# Path length with constant nuclear and velocity-proportional electronic stopping

An ion of initial energy $E$ that slows down continuously with the stopping cross section $S(E)=S_0+kE^{1/2}$, in an amorphous target with $N$ atoms per unit volume, has the mean path length

$$R(E)=\frac{2}{Nk}\left[E^{1/2}-\frac{S_0}{k}\ln\left(1+\frac{kE^{1/2}}{S_0}\right)\right].\tag{1}$$

It passes from $E/(NS_0)$ at low energy to growth as $E^{1/2}$ at high energy.

### On "stopping cross section": the premises

$S$ is the mean energy loss per unit path divided by $N$. It is positive and has the dimension of energy times area. Energies refer to the rest frame of the target. Equation (1) rests on four premises.

1. The target is homogeneous, isotropic and unbounded, so that $N$ and $S$ depend on neither position nor direction. This is the meaning of "amorphous" here.
2. The nuclear part $S_0>0$ and the electronic part $kE^{1/2}$, with $k>0$, add. Both $S_0$ and $k$ are constant from the initial energy down to zero.
3. The ion, of mass $M$, is nonrelativistic. Its energy at speed $v$ is $Mv^2/2$, which makes the electronic part proportional to $v$.
4. The slowing down is continuous: the loss on each element of path equals its mean value.

### On "path length": the general statement

Let $s$ be the arc length along the trajectory and $E'(s)$ the energy that remains. Premises 1 and 4 give $dE'/ds=-NS(E')$. For any positive $S$ for which the integral converges, the ion therefore stops after

$$R(E)=\int_0^E\frac{dE'}{N\,S(E')}.\tag{2}$$

Insert premise 2 and put $u=E'^{1/2}$, so that $dE'=2u\,du$. The integrand splits as

$$\frac{2u}{N(S_0+ku)}=\frac{2}{Nk}\left(1-\frac{S_0}{S_0+ku}\right),$$

and integration from $0$ to $E^{1/2}$ gives the two terms of (1).

Arc length differs from depth. If $\theta(s)$ is the angle between the momentary and the incident direction, the advance along the incident direction is $\int_0^R\cos\theta\,ds$. This is at most $R$, with equality for a straight path. Equation (2) holds for any $\theta(s)$, so it bounds the depth without fixing it.

### On the three constants: one curve for all of them

The two parts of $S$ are equal at the energy $E_c$. Define this energy, a length $L$ and a reduced speed $x$ by

$$E_c=\frac{S_0^2}{k^2},\qquad L=\frac{E_c}{NS_0}=\frac{S_0}{Nk^2},\qquad x=\left(\frac{E}{E_c}\right)^{1/2}.$$

Then $S=S_0(1+x)$, and (1) becomes

$$R=L\,\rho(x),\qquad \rho(x)=2\left[x-\ln(1+x)\right],\qquad \frac{d\rho}{dx}=\frac{2x}{1+x}.\tag{3}$$

The constants set the scales of the two axes and leave the shape of the curve unchanged. Since $E_c$ does not contain $N$, the product $NR$ is independent of the density at fixed $S_0$ and $k$.

### The smallest model: one coordinate and two forces

Take a single particle with the single coordinate $s$ and the speed $v=ds/dt$. While it moves, let a constant force $F_0$ and a linear drag $\Gamma v$ oppose it:

$$M\frac{dv}{dt}=-F_0-\Gamma v,\qquad F_0=NS_0,\qquad \Gamma=Nk\sqrt{M/2}.\tag{4}$$

The motion ends when $v$ reaches zero. Because $dE'/ds=M\,dv/dt$, this particle loses energy at the rate that premises 2 to 4 prescribe. A force that bends the path at right angles to the velocity does no work, so no second coordinate is needed.

Equation (4) is linear in $v$. With the relaxation time $\tau=M/\Gamma$, the speed $v_c=F_0/\Gamma$ at which the two forces are equal, and the initial speed $v_0=(2E/M)^{1/2}$, its solution is

$$v(t)=(v_0+v_c)\,e^{-t/\tau}-v_c .$$

The particle stops at the time

$$t_s=\tau\ln\left(1+\frac{v_0}{v_c}\right),\tag{5}$$

and the distance covered is

$$R=\int_0^{t_s}v\,dt=\tau v_0-v_c t_s .\tag{6}$$

The definitions give $\tau v_0=2E^{1/2}/(Nk)$, $\tau v_c=2L$ and $v_0/v_c=x$. Hence (6) is $2L[x-\ln(1+x)]$, and the one-coordinate model reproduces the general integral (2) at every energy. At fixed $N$, $S_0$, $k$ and $E$ the mass cancels from $R$, while the stopping time grows as $M^{1/2}$.

### On the logarithm: it measures the stopping time

Integrating (4) over the whole flight gives the momentum balance of the model,

$$Mv_0=F_0t_s+\Gamma R .$$

The impulse of the drag is proportional to the distance, and that of the constant force is proportional to the time. The first term of (1) is the distance that the drag would need to absorb all of $Mv_0$. The logarithmic term subtracts the distance $F_0t_s/\Gamma$ that the impulse of the constant force saves.

If $S_0\to0$ at fixed $k$, the time (5) diverges, but $v_ct_s\to0$ and the path tends to the finite value $\tau v_0$. The constant force is thus what brings the ion to rest in a finite time.

### With numbers: As in a model of amorphous Ge

Take an As ion of mass 74.92 amu with an initial energy between 50 keV and 2 MeV. The target is a model standing for amorphous Ge, with three assumed parameters:

- a density $N$ of 44 nm$^{-3}$;
- a nuclear stopping cross section $S_0$ of 30 eV nm$^2$;
- an electronic stopping cross section of 10 eV nm$^2$ at 100 keV, which makes $k$ equal to 1 eV nm$^2$ keV$^{-1/2}$.

All results below belong to this model. The constant force $F_0$ is 1.32 keV/nm, the energy $E_c$ is 900 keV and the length $L$ is 682 nm. The speed $v_c$ is 1.52 × 10⁶ m/s and the relaxation time $\tau$ is 0.896 ps. The energy $E_c$ lies inside the chosen interval. Equations (5) and (6) give:

| $E$ (keV) | $x$ | $t_s$ (ps) | $\tau v_0$ (nm) | $v_ct_s$ (nm) | $R$ (nm) |
|---|---|---|---|---|---|
| 50 | 0.236 | 0.190 | 321.4 | 288.6 | 32.8 |
| 200 | 0.471 | 0.346 | 642.8 | 526.7 | 116.2 |
| 500 | 0.745 | 0.499 | 1016.4 | 759.5 | 256.9 |
| 1000 | 1.05 | 0.645 | 1437.4 | 981.6 | 455.8 |
| 2000 | 1.49 | 0.817 | 2032.8 | 1244.4 | 788.4 |

### On "low energy" and "high energy": how low and how high

Each stopping mechanism acting alone would give its own path length,

$$R_n=\frac{E}{NS_0}=Lx^2,\qquad R_e=\frac{2E^{1/2}}{Nk}=2Lx .$$

With $w=(E'/E)^{1/2}$ as the variable in (2),

$$\frac{R}{R_n}=\int_0^1\frac{2w\,dw}{1+xw},\qquad \frac{R}{R_e}=\int_0^1\frac{xw\,dw}{1+xw}=1-\frac{\ln(1+x)}{x}.\tag{7}$$

As $x$ grows, the first ratio falls monotonically from 1 to 0 and the second rises monotonically from 0 to 1. This proves both limits and shows that $R$ lies below each of them.

At small $x$ the leading term of the logarithm cancels the first term of (1), leaving $R=R_n\,[1-\tfrac23x+O(x^2)]$. The relative correction is of order $E^{1/2}$. At large $x$ the ratio $R/R_e$ tends to 1, but the difference $R_e-R=2L\ln(1+x)$ grows without bound.

Ask that $R$ be at least 0.9 times the limiting form. By (7), the low-energy form meets this demand for $E/E_c$ up to 0.0285, which is 25.7 keV in the model. The high-energy form meets it for $E/E_c$ from 1310 upward. The whole interval of the first table lies between these thresholds, so neither form meets the demand anywhere in it.

Compared with the limiting forms $R_n$ and $R_e$ on logarithmic axes, the full path length $R$ stays below both and bends from slope 1 to slope 1/2 over several decades of energy. The plot uses the units $L$ and $E_c$, so it holds for any $N$, $S_0$ and $k$. Where the two straight lines cross, at $E=4E_c$, $R$ is only 0.451 times their common value.

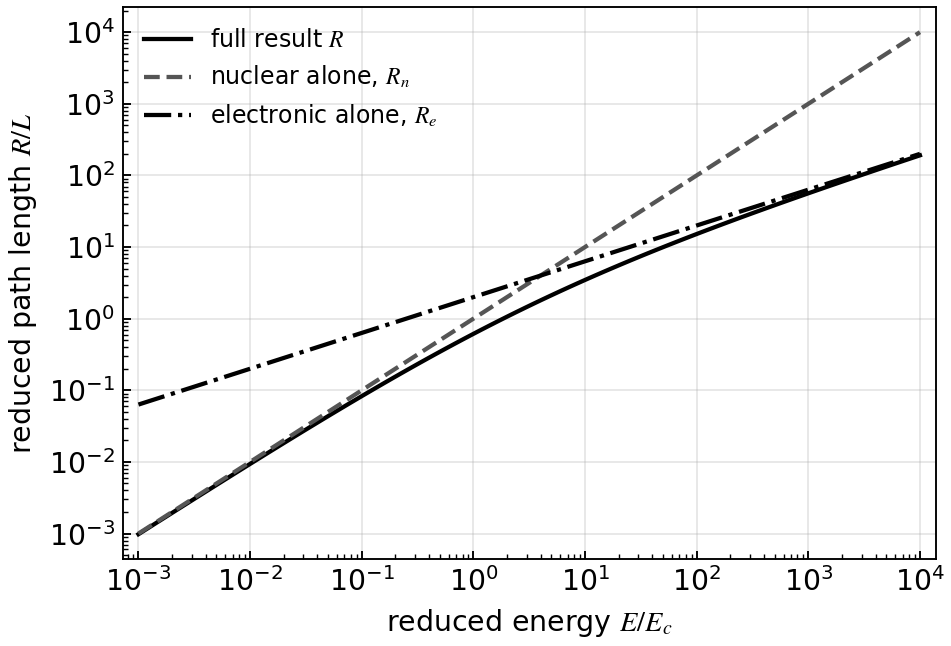

### On combining the two mechanisms: two bounds

Adding the reciprocals of the separate path lengths defines $R_+$ by $1/R_+=1/R_n+1/R_e$. Replacing $S$ by its average over energy, $S_0+\tfrac23kE^{1/2}$, defines a second length $R_-$. In reduced form,

$$R_-=\frac{Lx^2}{1+2x/3},\qquad R_+=\frac{Lx^2}{1+x/2}.$$

Both vanish at $x=0$, as $R$ does, and (3) gives

$$\frac{d}{dx}\frac{R-R_-}{L}=\frac{2x^3}{(1+x)(3+2x)^2},\qquad \frac{d}{dx}\frac{R_+-R}{L}=\frac{2x^2}{(1+x)(2+x)^2}.$$

Both derivatives are positive, so $R_-<R<R_+$ for every $E>0$. Stopping cross sections add, but reciprocal path lengths do not. At 2000 keV, $R_+$ exceeds $R$ by 10.1 percent and $R_-$ falls short by 3.61 percent.

The bounds also confine the local exponent of the range–energy curve,

$$p=\frac{d\ln R}{d\ln E}=\frac{E}{NS(E)R}=\frac{x^2}{(1+x)\,\rho(x)}.\tag{8}$$

They give $(1+x/2)/(1+x)<p<(1+2x/3)/(1+x)$, so $p$ lies strictly between 1/2 and 1. For the model:

| $E$ (keV) | $R_-$ (nm) | $R_+$ (nm) | $R/R_n$ | $R/R_e$ | $p$ |
|---|---|---|---|---|---|
| 50 | 32.7 | 33.9 | 0.866 | 0.102 | 0.934 |
| 500 | 253.0 | 275.9 | 0.678 | 0.253 | 0.845 |
| 2000 | 759.9 | 868.1 | 0.520 | 0.388 | 0.772 |

### On the energy: the path length also gives its division

The constant force does the work $F_0R$. The energies that the ion hands directly to nuclear motion and to electrons are therefore

$$E_n=NS_0R,\qquad E_e=E-NS_0R .$$

Thus the column $R/R_n$ is also the nuclear share $E_n/E$. The two rates of loss are equal at $E_c$, but an ion that starts there spends the rest of its path at lower energies, where the nuclear rate is the larger. Its nuclear share is $\rho(1)=2(1-\ln2)$, or 0.614.

The two totals are equal when $\rho(x)=x^2/2$. The positive root corresponds to $E/E_c$ equal to 2.64, or 2.37 MeV in the model. Nuclear stopping therefore takes more than half of the initial energy throughout the chosen interval.

### On "mean": a ladder of a few levels

Under premise 4 every ion travels the same distance. To see what this premise contributes, replace it by discrete collisions with the same mean loss per unit path.

Allow $n+1$ levels, equally spaced in speed, with energies $E_j=E_c(jh)^2$, where $h=x/n$ and $j=0,\dots,n$. The ion starts in level $n$ and is at rest in level 0. In level $j$ it flies without loss until a collision lowers it to level $j-1$, removing the energy $\delta_j=E_j-E_{j-1}$. Give this collision the cross section $S(E_j)/\delta_j$, so that the mean loss per unit path in that level is $NS(E_j)$.

Let the collisions occur independently at a constant rate per unit path within each level. The flights are then independent and exponentially distributed, with means

$$\ell_j=\frac{\delta_j}{NS(E_j)}=L\,\frac{h^2(2j-1)}{1+jh}=L\left[2h-\frac{2+h}{j+1/h}\right].$$

Means and variances of independent flights add. With the digamma function $\psi$, which obeys $\psi(z+1)-\psi(z)=1/z$, the mean path and its variance are

$$\bar R_n=L\left\{2x-(2+h)\left[\psi\!\left(n+1+\frac1h\right)-\psi\!\left(1+\frac1h\right)\right]\right\},\qquad \sigma_n^2=\sum_{j=1}^n\ell_j^2 .\tag{9}$$

This has the structure of (3). The digamma difference equals $\sum_{j=1}^n h/(1+jh)$, a Riemann sum for $\ln(1+x)$. For two levels ($n=1$), the mean is $E/[NS(E)]$, which by (8) is $pR$, and the standard deviation equals the mean.

For the model ion at 2000 keV:

| $n$ | $\bar R_n$ (nm) | $\bar R_n/R$ | $\sigma_n$ (nm) |
|---|---|---|---|
| 1 | 608 | 0.772 | 608 |
| 2 | 673 | 0.854 | 505 |
| 4 | 721 | 0.915 | 390 |
| 16 | 769 | 0.976 | 209 |
| 64 | 783 | 0.994 | 106 |
| continuous | 788 | 1 | 0 |

The approach to (1) can be bounded for every $n$. Between $E_{j-1}$ and $E_j$ the integrand of (2) falls from $1/[NS(E_{j-1})]$ to $1/[NS(E_j)]$, and $\ell_j$ uses the smaller value. Each step obeys $\delta_j<2E/n$, and the differences between the end values telescope when summed. Moreover $\ell_j<2hL$. Hence

$$0<R-\bar R_n<\frac{2L}{n}\,\frac{x^3}{1+x},\qquad \sigma_n^2<\frac{2Lx}{n}\,\bar R_n .$$

Every finite ladder has a mean path shorter than (1), although its mean loss per unit path agrees with $NS$ in each level from which the ion moves on. As $n\to\infty$ both the deficit and the variance vanish, and the path length of the ladder converges to (1).